# The Golden–Thompson inequality and the classical bound on the partition function

## 1. Statement and conventions

For Hermitian $n\times n$ matrices $A$ and $B$, the Golden–Thompson inequality states that

$$\operatorname{Tr}e^{A+B}\le\operatorname{Tr}\left(e^{A}e^{B}\right).\tag{1}$$

We prove it for matrices in Sections 2–4 and carry the proof over to the kinetic and potential energy of a particle in Section 5.

A dagger denotes the adjoint, and $\operatorname{Tr}Y^k$ is the trace of the $k$th power of $Y$. The operator norm $\|Y\|$ is the largest length of $Y\psi$ for a unit vector $\psi$. It obeys $\|Y_1Y_2\|\le\|Y_1\|\,\|Y_2\|$ and $|\operatorname{Tr}Y|\le n\|Y\|$. The index $N$ runs through the powers of two, $N=1,2,4,\dots$. Since $Y^\dagger Y$ is positive semidefinite, we can define for $N\ge2$ the non-negative numbers

$$\|Y\|_N=\left[\operatorname{Tr}(Y^\dagger Y)^{N/2}\right]^{1/N}.\tag{2}$$

The trace is cyclic, $\operatorname{Tr}(Y_1Y_2)=\operatorname{Tr}(Y_2Y_1)$, and therefore $\|Y^\dagger\|_N=\|Y\|_N$. The expression $\operatorname{Tr}(Y_1^\dagger Y_2)$ is an inner product on matrices, whose norm is the Hilbert–Schmidt norm $\|Y\|_2$. The Cauchy–Schwarz inequality for this inner product, applied to $Y_1^\dagger$ and $Y_2$, reads

$$|\operatorname{Tr}(Y_1Y_2)|\le\|Y_1\|_2\,\|Y_2\|_2.\tag{3}$$

The proof rests on the two products

$$W_N=e^{A/N}e^{B/N},\qquad S_N=e^{B/2N}e^{A/N}e^{B/2N}=W_{2N}^\dagger W_{2N}.\tag{4}$$

The last equality holds because the exponentials of Hermitian matrices are Hermitian, and it shows that $S_N$ is positive semidefinite. Define

$$z_N=\operatorname{Tr}S_N^{\,N}=\operatorname{Tr}W_N^{\,N},\tag{5}$$

where the second form follows by moving the leftmost factor $e^{B/2N}$ to the right end of the trace. The first form shows that $z_N$ is real and non-negative. The second shows that $z_1$ is the right side of (1). It remains to prove that $z_N$ tends to the left side of (1) and that it does not increase when $N$ is doubled.

## 2. The Lie–Trotter product formula

Put $E_N=e^{(A+B)/N}$, $c=\|A\|+\|B\|$ and $t=c/N$. Expand $S_N$ and $E_N$ in powers of $1/N$. In both series the terms of degree zero and one add up to $1+(A+B)/N$. Replacing $A$ and $B$ by their norms turns either series into that of $e^t$, so in either series the term of degree $k$ has norm at most $t^k/k!$. Hence $\|S_N\|\le e^t$ and $\|E_N\|\le e^t$. With $k!\ge2\,(k-2)!$ for $k\ge2$, the difference obeys

$$\|S_N-E_N\|\le2\sum_{k=2}^\infty\frac{t^k}{k!}\le t^2e^t.$$

The difference of the $N$th powers is a telescoping sum,

$$S_N^{\,N}-E_N^{\,N}=\sum_{k=0}^{N-1}S_N^{\,k}\,(S_N-E_N)\,E_N^{\,N-1-k}.$$

Each of its $N$ terms has norm at most $e^{(N-1)t}\,t^2e^t=c^2e^c/N^2$. Since $E_N^{\,N}=e^{A+B}$, we obtain

$$\left\|S_N^{\,N}-e^{A+B}\right\|\le\frac{c^2e^c}{N}.\tag{6}$$

This is the Lie–Trotter product formula in symmetric form, with a bound on its error. The trace of the difference is at most $n$ times this bound in modulus, so

$$\lim_{N\to\infty}z_N=\operatorname{Tr}e^{A+B}.\tag{7}$$

## 3. A Hölder inequality for traces

**Lemma.** For $N=2,4,8,\dots$ and arbitrary $n\times n$ matrices $Y_1,\dots,Y_N$,

$$|\operatorname{Tr}(Y_1Y_2\cdots Y_N)|\le\|Y_1\|_N\,\|Y_2\|_N\cdots\|Y_N\|_N.\tag{8}$$

**Proof.** For $N=2$ this is (3). Suppose that it holds for some $N$, and take $2N$ matrices. Grouping them into $N$ consecutive pairs and applying the hypothesis gives

$$|\operatorname{Tr}(Y_1\cdots Y_{2N})|\le\prod_{j=1}^{N}\|Y_{2j-1}Y_{2j}\|_N.\tag{9}$$

For one such pair, written $XY$, definition (2) and cyclicity give

$$\|XY\|_N^N=\operatorname{Tr}(Y^\dagger X^\dagger XY)^{N/2}=\operatorname{Tr}\left[(X^\dagger X)(YY^\dagger)\right]^{N/2}.$$

The last trace contains $N$ factors, half of them $X^\dagger X$ and half of them $YY^\dagger$. A second use of the hypothesis yields

$$\|XY\|_N^N\le\|X^\dagger X\|_N^{N/2}\,\|YY^\dagger\|_N^{N/2}.$$

Because $X^\dagger X$ is Hermitian, $\|X^\dagger X\|_N^N=\operatorname{Tr}(X^\dagger X)^N=\|X\|_{2N}^{2N}$, that is, $\|X^\dagger X\|_N=\|X\|_{2N}^2$. In the same way $\|YY^\dagger\|_N=\|Y^\dagger\|_{2N}^2=\|Y\|_{2N}^2$. Taking the $N$th root, we find

$$\|XY\|_N\le\|X\|_{2N}\,\|Y\|_{2N}.$$

Inserting this into (9) gives (8) for $2N$ factors and completes the induction. ∎

## 4. Proof of the inequality and the case of equality

Apply the lemma to $2N$ factors, each equal to $W_{2N}$. By (4) and (5),

$$z_{2N}=\operatorname{Tr}W_{2N}^{\,2N}\le\|W_{2N}\|_{2N}^{2N}=\operatorname{Tr}(W_{2N}^\dagger W_{2N})^N=\operatorname{Tr}S_N^{\,N}=z_N.\tag{10}$$

A non-increasing sequence lies at or above its limit. With (7) we therefore have

$$\operatorname{Tr}e^{A+B}\le\dots\le z_4\le z_2\le z_1=\operatorname{Tr}\left(e^Ae^B\right),\tag{11}$$

which proves (1).

The step from $z_1$ to $z_2$ can be written as a norm. Put $P=e^{A/2}$ and $Q=e^{B/2}$, so that $z_1=\operatorname{Tr}(P^2Q^2)$ and $z_2=\operatorname{Tr}(PQPQ)$. The commutator $C=PQ-QP$ satisfies $C^\dagger=-C$. Multiplying out and using cyclicity,

$$\|C\|_2^2=-\operatorname{Tr}(PQ-QP)^2=2\operatorname{Tr}(P^2Q^2)-2\operatorname{Tr}(PQPQ)=2(z_1-z_2).$$

Since $\operatorname{Tr}e^{A+B}\le z_2$, inequality (1) sharpens to

$$\operatorname{Tr}\left(e^Ae^B\right)-\operatorname{Tr}e^{A+B}\ge\tfrac12\left\|\left[e^{A/2},e^{B/2}\right]\right\|_2^2.\tag{12}$$

Equality in (1) thus forces $P$ and $Q$ to commute. The matrix $A$ is a polynomial in $P$, namely any polynomial that takes the value $2\ln\mu$ at each eigenvalue $\mu$ of $P$. Likewise $B$ is a polynomial in $Q$, so $A$ and $B$ then commute as well. Conversely, commuting matrices satisfy $e^{A+B}=e^Ae^B$. Equality in (1) is therefore equivalent to $[A,B]=0$.

## 5. The classical bound on the partition function

### Premises

Consider one non-relativistic particle of mass $m$, without internal states, in $d$ dimensions. Its Hamiltonian on $L^2(\mathbb R^d)$ is

$$H=K+V,\qquad K=-\frac{\hbar^2}{2m}\nabla^2.$$

We require the potential $V(x)$ to be real, continuous and bounded below, with

$$\int e^{-sV(x)}\,d^dx<\infty\quad\text{for every }s>0.\tag{13}$$

At a temperature $T>0$, with $\beta=1/k_BT$ and $h=2\pi\hbar$, the quantum and classical partition functions are defined by

$$Z=\operatorname{Tr}e^{-\beta H},\qquad Z_{\rm cl}=\int\frac{d^dp\,d^dx}{h^d}\,e^{-\beta[p^2/2m+V(x)]}.\tag{14}$$

Both use the same zero of energy, and the classical phase-space volume is counted in cells of size $h^d$. The free energies are $F=-k_BT\ln Z$ and $F_{\rm cl}=-k_BT\ln Z_{\rm cl}$.

We set $A=-\beta K$ and $B=-\beta V$. These operators are unbounded and act in a space of infinite dimension, so the existence of the traces, the chain (10) and the limit (7) each need an argument.

### Existence of the traces

Since $K$ and $V$ are bounded below, $e^{-sK}$ and $e^{-sV}$ are bounded operators for $s>0$. The second multiplies a wave function by $e^{-sV(x)}$. The first multiplies its Fourier transform by $e^{-sp^2/2m}$, so in position space it has the kernel $G_s(x-y)$, where

$$G_s(r)=\int\frac{d^dp}{h^d}\,e^{-sp^2/2m}\,e^{ip\cdot r/\hbar}=\left(\frac{m}{2\pi\hbar^2s}\right)^{d/2}\exp\left(-\frac{mr^2}{2\hbar^2s}\right).\tag{15}$$

Integrating the square of this Gaussian gives

$$\int G_s(r)^2\,d^dr=\left(\frac{m}{4\pi\hbar^2s}\right)^{d/2}=G_{2s}(0).$$

The operator $W_N$ has the kernel $G_{\beta/N}(x-y)\,e^{-\beta V(y)/N}$. The squared Hilbert–Schmidt norm of an integral operator is the integral of the squared modulus of its kernel, and so

$$\|W_N\|_2^2=G_{2\beta/N}(0)\int e^{-2\beta V(y)/N}\,d^dy.\tag{16}$$

By (13) this is finite: every $W_N$ is a Hilbert–Schmidt operator.

Products and adjoints of Hilbert–Schmidt operators are again Hilbert–Schmidt, and a product of two or more is of trace class. Inequality (3) holds for such operators. Cyclicity holds for two Hilbert–Schmidt factors, and also for a bounded factor and a trace-class factor. These are the properties used in Section 3, so the lemma holds for Hilbert–Schmidt operators. They also show that $z_N=\operatorname{Tr}S_N^{\,N}$ is finite for every $N$ and equals $\operatorname{Tr}W_N^{\,N}$ for $N\ge2$. Each step of (10) is therefore valid, and $z_{2N}\le z_N$.

### The limit

For a continuous potential that is bounded below, $K+V$ is essentially self-adjoint on the smooth functions of compact support, and $H$ denotes its closure. Trotter's theorem applies to two self-adjoint operators that are bounded below and have an essentially self-adjoint sum. In its symmetric form it gives $S_N^{\,N}\psi\to e^{-\beta H}\psi$ for every vector $\psi$, which takes the place of (6).

Choose an orthonormal basis $\phi_k$. The numbers $\langle\phi_k,S_N^{\,N}\phi_k\rangle$ are non-negative, so Fatou's lemma for sums gives

$$Z=\sum_k\lim_{N\to\infty}\langle\phi_k,S_N^{\,N}\phi_k\rangle\le\liminf_{N\to\infty}z_N.$$

As the sequence $z_N$ does not increase, $Z\le z_N$ for every $N$. In particular, $Z$ is finite.

### The first member of the chain

By (4), $z_1=\operatorname{Tr}(W_2^\dagger W_2)=\|W_2\|_2^2$. Equation (16) with $N=2$, together with the momentum integral in (15) at $r=0$, gives

$$z_1=\int\frac{d^dp}{h^d}\,e^{-\beta p^2/2m}\int e^{-\beta V(x)}\,d^dx=Z_{\rm cl}=\frac{\Omega}{\lambda^d},\tag{17}$$

where $\Omega=\int e^{-\beta V}d^dx$ is the configuration integral and $\lambda=h/\sqrt{2\pi mk_BT}$ is the thermal wavelength. The right side of the Golden–Thompson inequality, in the symmetric form $\operatorname{Tr}S_1$, is thus the classical partition function.

To compare $z_1$ with $z_2$, write $f(x)=e^{-\beta V(x)/2}$. The kernel of $W_2$ gives

$$z_1=\iint G_{\beta/2}(x-y)^2f(y)^2\,d^dx\,d^dy,\qquad z_2=\iint G_{\beta/2}(x-y)^2f(x)f(y)\,d^dx\,d^dy.$$

Since $G_s$ is even, $f(y)^2$ in the first integral may be replaced by $\tfrac12[f(x)^2+f(y)^2]$. Subtraction leaves

$$z_1-z_2=\frac12\iint G_{\beta/2}(x-y)^2\,[f(x)-f(y)]^2\,d^dx\,d^dy.$$

The Gaussian is positive everywhere, and $f$ is continuous and, by (13), not constant. Hence $z_2<z_1$.

### Result

Under the premises of this section, at every temperature $T>0$,

$$\boxed{\,Z<\int\frac{d^dp\,d^dx}{h^d}\,e^{-\beta[p^2/2m+V(x)]},\qquad F>F_{\rm cl}\,}\tag{18}$$

The second inequality follows from the first because $-k_BT\ln Z$ is a decreasing function of $Z$. With $F_N=-k_BT\ln z_N$, the whole chain becomes a sequence of lower bounds on the quantum free energy:

$$F_{\rm cl}=F_1<F_2\le F_4\le\dots\le F.\tag{19}$$

## 6. The chain for a harmonic well

Take $d=1$ and $V=\tfrac12m\omega^2x^2$, which satisfies (13), and put $u=\beta\hbar\omega$. For $N\ge2$ the trace of $W_N^{\,N}$ is the integral of a closed chain of $N$ kernels,

$$z_N=\int\prod_{j=1}^N dx_j\;G_{\beta/N}(x_{j+1}-x_j)\,e^{-\beta V(x_j)/N},\qquad x_{N+1}=x_1.$$

For $N=1$ the same expression reduces to (17). The substitution $x_j=\hbar\sqrt{\beta/mN}\;y_j$ turns it into

$$z_N=\int\prod_{j=1}^N\frac{dy_j}{\sqrt{2\pi}}\;\exp\left\{-\frac12\sum_{j=1}^N\left[(y_{j+1}-y_j)^2+\frac{u^2}{N^2}\,y_j^2\right]\right\}=(\det M)^{-1/2},$$

where $M$ is the symmetric matrix of the quadratic form in the sum. This matrix is invariant under a cyclic shift of the index. Its eigenvectors therefore have components $e^{ij\varphi_k}$ with $\varphi_k=2\pi k/N$ and $k=0,\dots,N-1$, and its eigenvalues are $2-2\cos\varphi_k+u^2/N^2$.

Define $\theta$ by $\sinh(\theta/2)=u/2N$. The eigenvalues then become $2\cosh\theta-2\cos\varphi_k=e^{-\theta}\,|e^\theta-e^{i\varphi_k}|^2$. The factorisation $\prod_k(w-e^{i\varphi_k})=w^N-1$ gives

$$\det M=e^{-N\theta}\left(e^{N\theta}-1\right)^2=4\sinh^2(N\theta/2),$$

and hence

$$z_N(u)=\frac{1}{2\sinh\left[N\operatorname{arsinh}(u/2N)\right]}.\tag{20}$$

At $N=1$ this is $Z_{\rm cl}=1/u$. As $N\to\infty$ the bracket tends to $u/2$, so $z_N$ tends to the sum over the oscillator levels $\hbar\omega(k+\tfrac12)$,

$$Z(u)=\sum_{k=0}^\infty e^{-u(k+1/2)}=\frac{1}{2\sinh(u/2)}.\tag{21}$$

The ratio of the two partition functions is $Z_{\rm cl}/Z=\sinh(u/2)/(u/2)=\sum_{k\ge0}(u/2)^{2k}/(2k+1)!$. This series exceeds 1, in agreement with (18). Since $(2k+1)!\ge6^k\,k!$, it is bounded term by term by the series of $e^{u^2/24}$. Taking logarithms,

$$0<F-F_{\rm cl}\le\frac{(\hbar\omega)^2}{24\,k_BT}.\tag{22}$$

Thus $Z/Z_{\rm cl}\to1$ as $T\to\infty$. No constant factor smaller than 1 can be placed in front of the integral in (18) without violating the inequality for this well.

## 7. Illustration: hydrogen in an interstitial well

We represent a hydrogen atom at an interstitial site of a niobium line by a model in which the host atoms are fixed and the hydrogen atom moves in a single axially symmetric well, extended over all space:

$$V=\tfrac12\kappa_\perp\left(x_1^2+x_2^2\right)+\tfrac12\kappa_\parallel x_3^2.$$

The force constants are assumed parameters, $\kappa_\perp$ = 6 eV/Å² and $\kappa_\parallel$ = 3 eV/Å², so the results below belong to the model and are not properties of niobium. With the mass $m$ = 1.008 amu and $\omega=\sqrt{\kappa/m}$, the vibrational quanta are $\hbar\omega_\perp$ = 158 meV and $\hbar\omega_\parallel$ = 112 meV.

The kernel (15) and the factor $e^{-sV}$ both factorise over the three coordinates. The three-dimensional $z_N$ is therefore $z_N(u_\perp)^2\,z_N(u_\parallel)$ with the factors given by (20), and $Z=Z(u_\perp)^2\,Z(u_\parallel)$ with the factors given by (21).

At $T$ = 300 K the reduced frequencies are $u_\perp$ = 6.10 and $u_\parallel$ = 4.31. The thermal wavelength is $\lambda$ = 1.00 Å, and the configuration integral $\Omega=(2\pi k_BT)^{3/2}/(\kappa_\perp\sqrt{\kappa_\parallel})$ is 0.00630 Å³. Equation (17) gives $Z_{\rm cl}$ = 0.00623. The quantum partition function is $Z$ = 2.64 × 10⁻⁴, which is 4.23 % of its upper bound.

The table lists the chain (19) at this temperature and at 600 K, with energies measured from the bottom of the well.

| Quantity | Value at 300 K (meV) | Value at 600 K (meV) |
|---|---|---|
| $F_1=F_{\rm cl}$ | 131.3 | 155.1 |
| $F_2$ | 172.4 | 185.4 |
| $F_4$ | 198.2 | 197.4 |
| $F_8$ | 208.8 | 200.9 |
| $F_{16}$ | 211.9 | 201.8 |
| $F$ | 213.0 | 202.1 |

In both columns each doubling of $N$ raises the bound, and every bound lies below $F$. The first doubling removes 50.2 % of the gap $F-F_{\rm cl}$ at the lower temperature and 64.4 % at the higher one.

Every bound $F_N$ falls away below $F$ on cooling, and the larger $N$ is, the lower the temperature at which it does so. The figure shows the free energies of the table as functions of $T$, with $\kappa_\perp$ = 6 eV/Å² and $\kappa_\parallel$ = 3 eV/Å² held fixed. At low temperature $F$ levels off at the zero-point energy $\hbar\omega_\perp+\tfrac12\hbar\omega_\parallel$ = 214 meV, while at high temperature the curves draw together, always in the order (19).

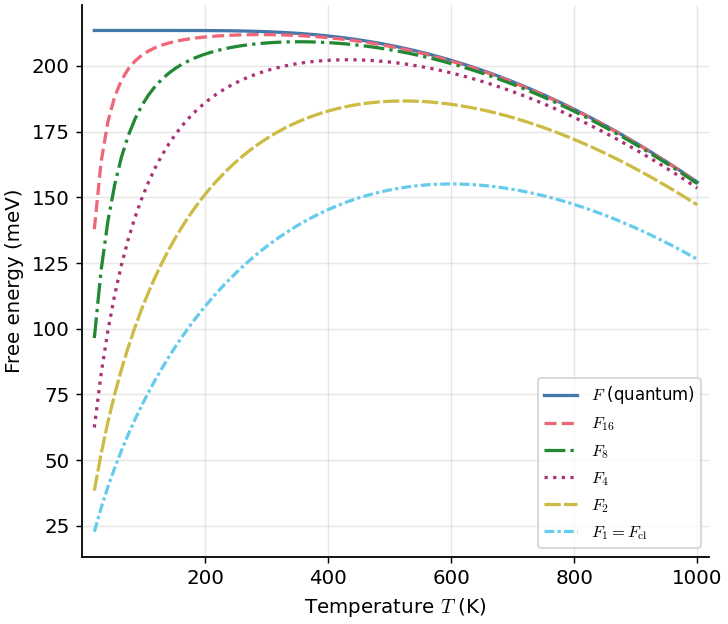

Summing (22) over the three coordinates limits the gap to $[2(\hbar\omega_\perp)^2+(\hbar\omega_\parallel)^2]/24k_BT$, which is 100.3 meV at 300 K and 50.1 meV at 600 K. The quantum free energy of the hydrogen atom in the model well exceeds the classical one by 81.7 meV and 47.0 meV at these two temperatures. Both gaps are positive, as (18) requires, and both lie below their upper limits.